Dear Ingrid,

The plug with the normal-metal liner starts to superconduct at 0.461 T in the model below. The figure of 0.678 T belongs to the same plug with an oxide liner. The enhancement to $H_{c3}$ needs a field parallel to the surface and an insulating boundary. Below is the argument that loses the second condition, followed by its repair. The repair also covers the end faces, where the field is normal to the surface.

## The model

Take a smooth cylindrical via plug made of a model type-II superconductor. Its radius is 2000 nm, oxide caps both ends, and the applied field $B=\mu_0H$ points along the axis $z$. The assumed bulk upper critical field at the working temperature is $\mu_0H_{c2}=B_{c2}=$ 0.4 T. I use SI units and $e>0$.

Ginzburg-Landau theory is taken to hold, and the onset is taken to be continuous. At onset $|\psi|\to0$, so the cubic term drops out, screening vanishes and the field inside equals the applied field:

$$\xi^2\left(-i\nabla+\frac{2e}{\hbar}\mathbf A\right)^2\psi=\psi .$$

The side wall is treated as a plane, which is the leading order in $\xi/R$. Here $\xi/R=$ 0.014, with $\xi$ fixed by $B_{c2}$ as shown below. Let $x>0$ be the depth into the plug and choose $\mathbf A=(0,Bx,0)$. At the oxide caps $\partial_z\psi=0$, so a state constant along $z$ is allowed, and any variation along $z$ would add positive energy. Put

$$\psi=e^{-iky}f(x),\qquad \ell^2=\frac{\hbar}{2eB},\qquad u=\frac{x}{\ell},\qquad s=k\ell .$$

With primes for derivatives in $u$, this gives

$$-f''+(u-s)^2f=\varepsilon f,\qquad \varepsilon=\frac{\ell^2}{\xi^2}. \tag{1}$$

The number $s$ is the orbit centre in units of $\ell$. Deep in the bulk, $u$ covers the whole line and the lowest oscillator level is $\varepsilon=1$. Hence $B_{c2}=\hbar/(2e\xi^2)$, so $\xi=$ 28.7 nm, and in general

$$B=\frac{B_{c2}}{\varepsilon}. \tag{2}$$

The lowest $\varepsilon$ gives the highest onset field.

## Wrong attempt: this argument gives a wrong answer for the metal liner

**Step 1.** The metal-lined wall is parallel to the field, so (1) applies on $u>0$.

**Step 2.** No net current crosses from the plug into the liner. Therefore $f'(0)=0$.

**Step 3.** With $f'(0)=0$, $f$ continues evenly to $u<0$, where it moves in the symmetric double well $(|u|-s)^2$. The lowest level, minimised over $s$, is $\varepsilon=$ 0.590.

**Step 4.** By (2), the metal-lined plug starts to superconduct at 1.695 $B_{c2}$, or 0.678 T. **This answer is wrong.**

## The symptom

No property of the liner appears in the answer. It would therefore have to survive a liner that breaks pairs so strongly that $f(0)=0$.

Test that case. Set $f=0$ for $u<0$. The extended function is continuous, so it is an admissible trial function for the oscillator on the whole line, and it has the same energy quotient as before. The lowest oscillator level on the whole line is 1, so

$$\varepsilon\ge1\quad\text{for every }s\text{ when } f(0)=0 .$$

The attempt claims 0.590 for this liner too. At the orbit centre that the attempt selects, $s=$ 0.768, the condition $f(0)=0$ in fact gives $\varepsilon=$ 1.70. The claimed surface state is impossible there.

## The faulty line

The fault is the word "therefore" in Step 2. Since $A_x=0$, the current through the wall is proportional to $\mathrm{Im}(f^*f')$. This vanishes for every real $f$, whatever its slope. Zero current does not select zero slope.

The boundary condition that covers both liners is de Gennes' condition,

$$f'(0)=\gamma f(0),\qquad \gamma=\frac{\ell}{b}, \tag{3}$$

where $b>0$ is the extrapolation length. It too carries no current, because $\gamma$ is real. The oxide has $b\to\infty$ and hence $\gamma=0$. For the metal liner I use an assumed $b=$ 50 nm, taken as independent of field.

## Mended derivation

**What the liner costs.** Multiply (1) by $f$, integrate over $u>0$ and use (3):

$$\varepsilon=\frac{\gamma f(0)^2+\int_0^\infty\left[f'^2+(u-s)^2f^2\right]du}{\int_0^\infty f^2\,du}. \tag{4}$$

The lowest level is the minimum of this quotient over $f$. The liner term is positive, so at given $s$ it raises $\varepsilon$ and lowers the onset field. A Gaussian centred at $s\to\infty$ brings the quotient to 1. Let $\varepsilon_*(\gamma)$ be the lowest value over both $f$ and $s$; then $\varepsilon_*\le1$.

**The best orbit centre.** From (1),

$$\frac{d}{du}\left\{f'^2-\left[(u-s)^2-\varepsilon\right]f^2\right\}=-2(u-s)f^2 .$$

The derivative of the level with respect to $s$ is the mean of $-2(u-s)$, by the Hellmann-Feynman theorem at fixed $\gamma$. Integrating the identity from 0 to $\infty$ gives

$$\frac{d\varepsilon}{ds}=\frac{\left(s^2-\varepsilon-\gamma^2\right)f(0)^2}{\int_0^\infty f^2\,du}. \tag{5}$$

A stationary orbit centre therefore obeys

$$s^2=\varepsilon+\gamma^2. \tag{6}$$

For $s\le0$ the potential falls at every $u>0$ as $s$ rises, so $\varepsilon$ falls too and no minimum lies there. For $s>0$, differentiating (5) at a stationary point gives a positive second derivative, $2s f(0)^2/\int f^2du$. Every stationary point is thus a minimum. Two minima would need a maximum between them, so there is at most one, and it is the lowest point of the curve.

**The level itself.** With $t=u-s$, the solution of (1) that decays into the plug is

$$f=e^{-t^2/2}\left[\frac{{}_1F_1\!\left(\frac{1-\varepsilon}{4};\frac12;t^2\right)}{\Gamma\!\left(\frac{3-\varepsilon}{4}\right)}-\frac{2t\,{}_1F_1\!\left(\frac{3-\varepsilon}{4};\frac32;t^2\right)}{\Gamma\!\left(\frac{1-\varepsilon}{4}\right)}\right]. \tag{7}$$

The two coefficients cancel the growing parts of the hypergeometric functions. Conditions (3) and (6), imposed on (7) at $t=-s$, fix $s$ and $\varepsilon$. A solution with $\varepsilon<1$ is the lowest state: if it had a node at some $u_1>0$, the extension by zero used above, applied to $u>u_1$, would force $\varepsilon\ge1$.

**Oxide liner.** Here $\gamma=0$ and (6) reads $\varepsilon=s^2$. The root is $s=$ 0.768, with $\varepsilon=$ 0.590. Hence

$$H_{c3}=\frac{H_{c2}}{\varepsilon},$$

which is 1.695 $H_{c2}$. The double well of Step 3 is correct for this liner.

A trial function gives a check by hand. Put $f=e^{-wu^2}$ into (4) with $\gamma=0$:

$$\varepsilon(w,s)=w+\frac1{4w}-\frac{2s}{\sqrt{2\pi w}}+s^2 .$$

The best centre is $s=1/\sqrt{2\pi w}$, which leaves $w+(1-2/\pi)/(4w)$. The best width parameter is $w=\frac12\sqrt{1-2/\pi}$, so

$$\varepsilon=\sqrt{1-\frac2\pi}.$$

This equals 0.603 and gives 1.66 $H_{c2}$. A trial function bounds $\varepsilon$ from above, so this estimate bounds $H_{c3}$ from below.

**Metal liner.** Now $\gamma$ depends on the field through $\ell$. Equation (1) gives $\ell=\xi\sqrt\varepsilon$, so with $r=\xi/b$,

$$\gamma=r\sqrt\varepsilon,\qquad \varepsilon=\frac{s^2}{1+r^2},\qquad \gamma=\frac{rs}{\sqrt{1+r^2}} .$$

The last two relations follow from (6). Inserted into (3) and (7), they leave one equation for $s$.

It has one relevant solution. Onset requires $\varepsilon_*(\ell/b)=\ell^2/\xi^2$. The left side is a minimum of expressions linear in $\gamma$, hence concave in $\ell$, while the right side is convex. Their difference is concave and starts positive at $\ell=0$, so it crosses zero once.

For $r=$ 0.574 the solution is $s=$ 1.07, $\gamma=$ 0.534 and $\varepsilon=$ 0.867. By (2), the onset field is 0.461 T, or 1.15 $B_{c2}$.

**End faces, where the field is normal to the surface.** Away from the side wall, write $\psi=e^{-iky}f(x)g(z)$. The potential $(u-s)^2$ does not depend on the distance from the end face, so a boundary condition on $g$ cannot turn it into a double well. The oxide cap gives $\partial_zg=0$, which a constant $g$ satisfies at no cost. The factor $f$ then has the whole-line level $\varepsilon=1$, and the onset stays at $B_{c2}$. A metal cap would add a positive surface term, so it could not bring $\varepsilon$ below 1 either.

## Size of the error

| Surface | Condition | Lowest $\varepsilon$ | Onset field (T) |
|---|---|---:|---:|
| Side wall, oxide liner | $f'(0)=0$ | 0.590 | 0.678 |
| Side wall, metal liner | $f'(0)=\gamma f(0)$ | 0.867 | 0.461 |
| Side wall, metal liner with $b\to0$ | $f(0)=0$ | 1 | 0.4 |
| End face, oxide cap | $\partial_zg=0$ | 1 | 0.4 |

In the third row, $\varepsilon=1$ is approached as the orbit centre moves deep into the plug, so nucleation there is a bulk effect.

For the metal-lined plug, the wrong attempt puts the onset too high by 0.217 T, which is 47 percent of the mended value. At an applied field of 0.55 T it predicts a superconducting sheath at the metal-lined wall. The mended calculation gives a normal plug at that field, while the same plug with an oxide liner still has its sheath. These fields belong to the model, through the assumed $B_{c2}$ and $b$.

The onset field of the metal-lined plug climbs from close to the bulk value at small $b$ towards the oxide value as $b$ grows. The curve shows the mended result against the extrapolation length, with $B_{c2}$ held at 0.4 T. The vertical line marks the assumed $b=$ 50 nm.

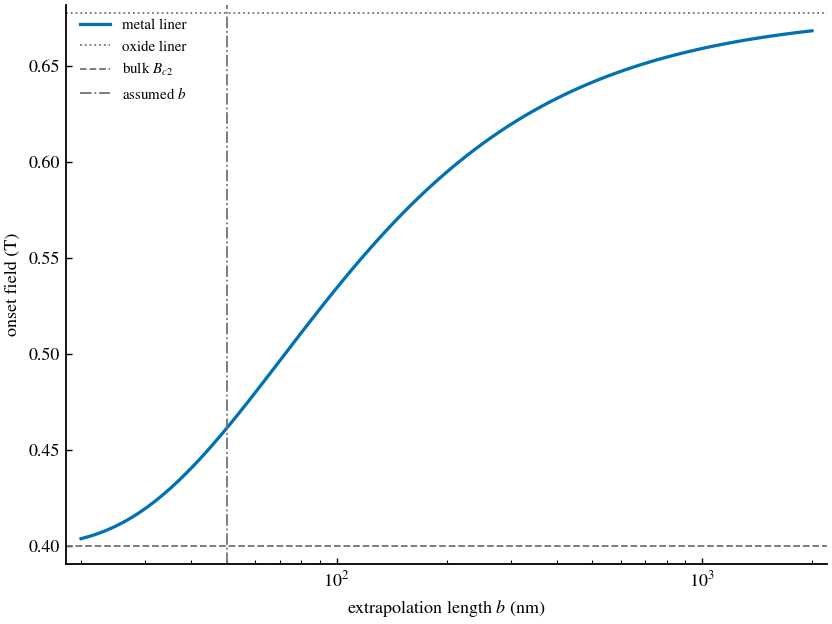

To compare the two liners, keep the field along the axis and sweep it down from above 0.678 T. The oxide-lined plug nucleates first, at the side wall. The metal-lined plug follows after a further drop of 0.217 T.

Yours,
Tomas